Vibronic sidebands at a centrosymmetric site: a missing ν³

Dear colleague,

The first derivation below is wrong. It reads a lattice temperature from the two vibronic sidebands of an emission line, and its answer of 372 K must not be used. I set it out in full because the fault sits in one line that looks harmless.

THE MODEL AND ITS CONVENTIONS

Take Er³⁺ in Cs₂NaYF₆, modelled as a 4f¹¹ ion at a centre of inversion. The wavenumbers and readings here belong to this model and are not measured properties of the crystal.

- Band A has its electronic origin at an assumed ν₀ = 6500 cm⁻¹.
- Band B has its origin at an assumed ν₀ = 18000 cm⁻¹.
- Both bands show sidebands of the same odd mode, with an assumed wavenumber ν_p = 400 cm⁻¹.
- Each band connects two single crystal-field levels, a (upper) and b (lower).
- The mode has the same frequency in all these levels, and the lattice is in thermal equilibrium.

In emission, the Stokes line creates a phonon and lies at ν₀ − ν_p. The anti-Stokes line absorbs a phonon and lies at ν₀ + ν_p. Let r be the anti-Stokes count divided by the Stokes count. Counts are numbers of photons, integrated over each line and corrected for detection efficiency. The illustrative readings are r = 0.213 for band A and r = 0.168 for band B.

I write n for the mean phonon number, ω = 2πcν_p for the angular frequency of the mode, and θ = hcν_p/k for its characteristic temperature. Here θ = 576 K.

THE WRONG ATTEMPT

(W1) The odd crystal field vanishes at the equilibrium position and grows linearly with the odd coordinate Q. The transition dipole is therefore proportional to Q.

(W2) The squared matrix elements of Q are proportional to n + 1 when a phonon is created and to n when one is absorbed.

(W3) The photon counts therefore stand in the ratio r = n/(n + 1).

(W4) Since n = 1/(exp(θ/T) − 1), this ratio is exp(−θ/T), and so T = θ/ln(1/r).

Band A then gives T = 372 K. This is the wrong answer.

THE SYMPTOM

Apply W4 to band B. The same mode in the same crystal now appears to be at 323 K, which is 49.5 K below the value from band A. One mode in equilibrium has one mean occupation, so both values cannot be right.

A second check needs no temperature at all. If W3 held, the two readings would be equal, because n/(n + 1) does not contain ν₀. Their quotient is instead 1.27. Something that depends on the photon energy has been left out.

THE FAULTY LINE

It is W3. W2 gives a ratio of dipole strengths, and W3 calls it a ratio of photon counts. A spontaneous emission rate is the dipole strength multiplied by the cube of the photon frequency, and the two sidebands have different photon frequencies. W1 and W2 stand.

THE MENDED DERIVATION

Step 1: the induced dipole. Write the odd part of the crystal field as

V = Σ_tp A_tp D_tp, with D_tp = Σ_i r_i^t C_tp(i) and t odd.

The sum over i runs over the 4f electrons, and C_tp is a Racah spherical tensor. Levels a and b have the same parity, so the electric dipole component μ_q has no matrix element between them. To first order in V, the admixture of opposite-parity states m gives

⟨b|μ_q|a⟩ = −Σ_m [ ⟨b|μ_q|m⟩⟨m|V|a⟩/(E_m − E_a) + ⟨b|V|m⟩⟨m|μ_q|a⟩/(E_m − E_b) ].

This is linear in the A_tp, so it can be written as

⟨b|μ_q|a⟩ = Σ_tp A_tp G_q,tp(b,a),

where G_q,tp is purely electronic. I leave phonon energies out of the denominators as a premise of the model. If one also gives both denominators a common value for each excited configuration, as Judd and Ofelt do, G becomes a sum of the even-rank unit tensors U(λ) with λ = 2, 4, 6.

Step 2: the expansion in Q. Inversion changes the sign of every A_tp with odd t. At the centre of inversion these coefficients therefore vanish, and to first order

A_tp(Q) = (∂A_tp/∂Q)₀ Q.

The induced dipole is now an electronic factor times Q. Because ⟨n'|Q|n'⟩ = 0 for every phonon number n', the zero-phonon electric dipole line vanishes at this order. The electronic factor enters the intensities through

B = (1/g_a) Σ_a,b,q | Σ_tp (∂A_tp/∂Q)₀ G_q,tp(b,a) |²,

where g_a is the degeneracy of level a and the outer sum runs over the components of both levels. The contributions of different t and p are added before squaring, so they can interfere. Partners of a degenerate mode lead to orthogonal phonon states, so their strengths add.

Step 3: the phonon factor. For a mode of effective mass M,

|⟨n'+1|Q|n'⟩|² = (ħ/2Mω)(n' + 1),
|⟨n'−1|Q|n'⟩|² = (ħ/2Mω) n'.

The thermal average replaces n' by n. The dipole strengths are therefore

P(Stokes) = B (ħ/2Mω)(n + 1),
P(anti-Stokes) = B (ħ/2Mω) n,
P(total) = B (ħ/2Mω) coth(ħω/2kT).

The last line follows from 2n + 1 = coth(ħω/2kT).

Step 4: from strength to counts. Let Ω be the angular frequency of the emitted photon. In a volume 𝒱, the squared field amplitude per photon in the golden rule is ħΩ/(2ε₀𝒱). The density of photon modes, both polarisations included, is 𝒱Ω²/(π²c³) per unit Ω. Averaging over directions gives 1/3. The rate is

Γ = (2π/ħ²) · ħΩ/(2ε₀𝒱) · 𝒱Ω²/(π²c³) · P/3 = Ω³P/(3πε₀ħc³).

One power of Ω comes from the field and two come from the mode density. The host multiplies this by a refractive-index and local-field factor, which I take to be equal for the two sidebands. It then cancels from their ratio, as does the population of level a.

Step 5: the ratio. Dividing the two rates gives

r = F exp(−θ/T), with F = [(ν₀ + ν_p)/(ν₀ − ν_p)]³.

This replaces W3. Solving for the temperature gives

T = θ/ln(F/r),

which replaces W4. If your instrument is calibrated in radiated power instead of photon counts, each photon carries a further factor hν, and the exponent in F becomes 4.

THE TWO BANDS AGAIN

Band A: F = 1.45, wrong T = 372 K, mended T = 300.3 K.
Band B: F = 1.14, wrong T = 323 K, mended T = 300.2 K.

The mended temperatures agree to within 1 K. The temperature-free check also works: the quotient of the two F values is 1.27, against 1.27 for the quotient of the readings.

THE SIZE OF THE ERROR

In band A the slip overstates n/(n + 1) by the factor 1.45. The temperature comes out 71.8 K too high, or 24 per cent. In band B the excess is 22.4 K. These sizes belong to the model, since they rest on the assumed wavenumbers.

The general form of the error follows by taking the logarithm of F:

1/T_wrong = 1/T − (6/θ) artanh(ν_p/ν₀).

For ν_p much smaller than ν₀, artanh(ν_p/ν₀) tends to ν_p/ν₀. Since θ is proportional to ν_p, the mode wavenumber cancels:

1/T_wrong ≈ 1/T − 6k/(hcν₀).

This has a consequence for your checks. Suppose band A also shows a second odd mode, at an assumed 150 cm⁻¹. At the mended temperature of band A, the faulty formula would assign this mode 372.0 K, within 1 K of the wrong value from the first mode. Agreement between modes within one band therefore does not clear the analysis of this fault. Comparing bands with different origins exposes it, as it did above.

The temperature given by the faulty formula falls towards the mended one as the band origin ν₀ moves to higher wavenumber. The curve is drawn for the mode at 400 cm⁻¹, with the true temperature held at the mended value of band A, 300.3 K. The points are the wrong temperatures obtained from the readings of bands A and B.

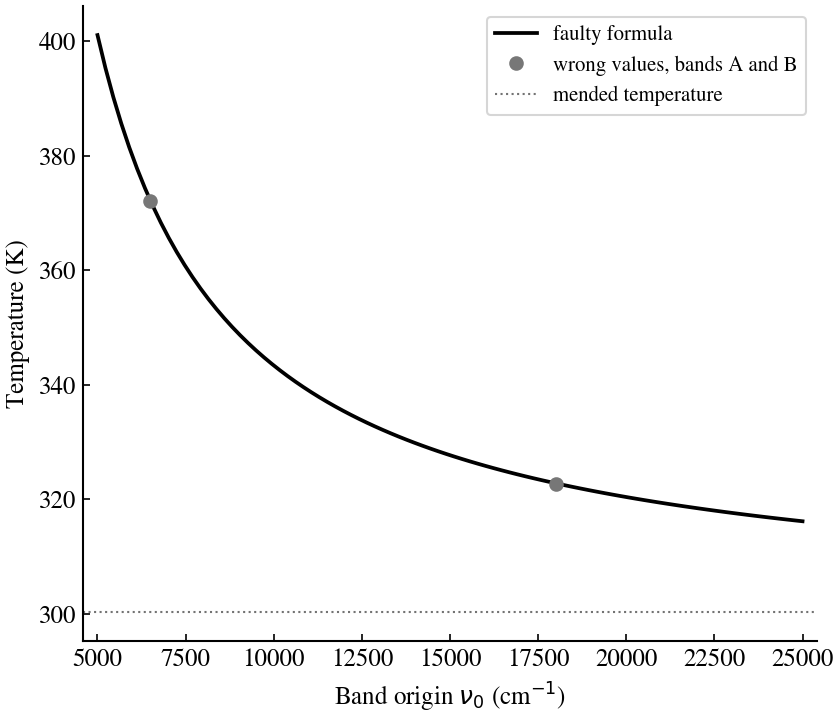

The slip also spoils the coth law if raw counts are added. Put x = ν_p/ν₀ and divide the summed counts by the value they would have if both photons were emitted at ν₀. The result is

1 + 3x² − (3x + x³) tanh(θ/2T)

instead of 1. For band A at its mended temperature this is 0.874. Divide each sideband by its own ν³ before adding, and the sum follows coth(ħω/2kT), provided the population of level a and the host factor do not change with temperature.

WHY THESE LINES ARE NOT FRANCK–CONDON REPLICAS

A Franck–Condon replica starts from an origin that is already allowed, for example by the magnetic dipole operator. That operator is even under inversion, so it can connect a and b without any odd displacement. Suppose an even mode has its equilibrium position shifted between the two levels, with Huang–Rhys factor S. At zero phonon occupation the squared overlaps are exp(−S) for the origin and S exp(−S) for the first replica. The replica strength is thus S times the origin strength, and it vanishes if the origin does.

An odd mode gives no such replica at linear coupling. The derivative of the Hamiltonian with respect to Q is then an odd operator, its matrix elements within a level of definite parity vanish, and so S = 0. The odd sidebands draw their strength from (∂A_tp/∂Q)₀, which the strength of the magnetic dipole origin does not determine.

The photon factor applies to the replicas too. For an even mode of wavenumber ν_e, the ratio of replica counts to origin counts at zero phonon occupation is S(1 − ν_e/ν₀)³, under the same premise of an equal host factor for both lines. To obtain S from emission counts, divide each line by its own ν³ first.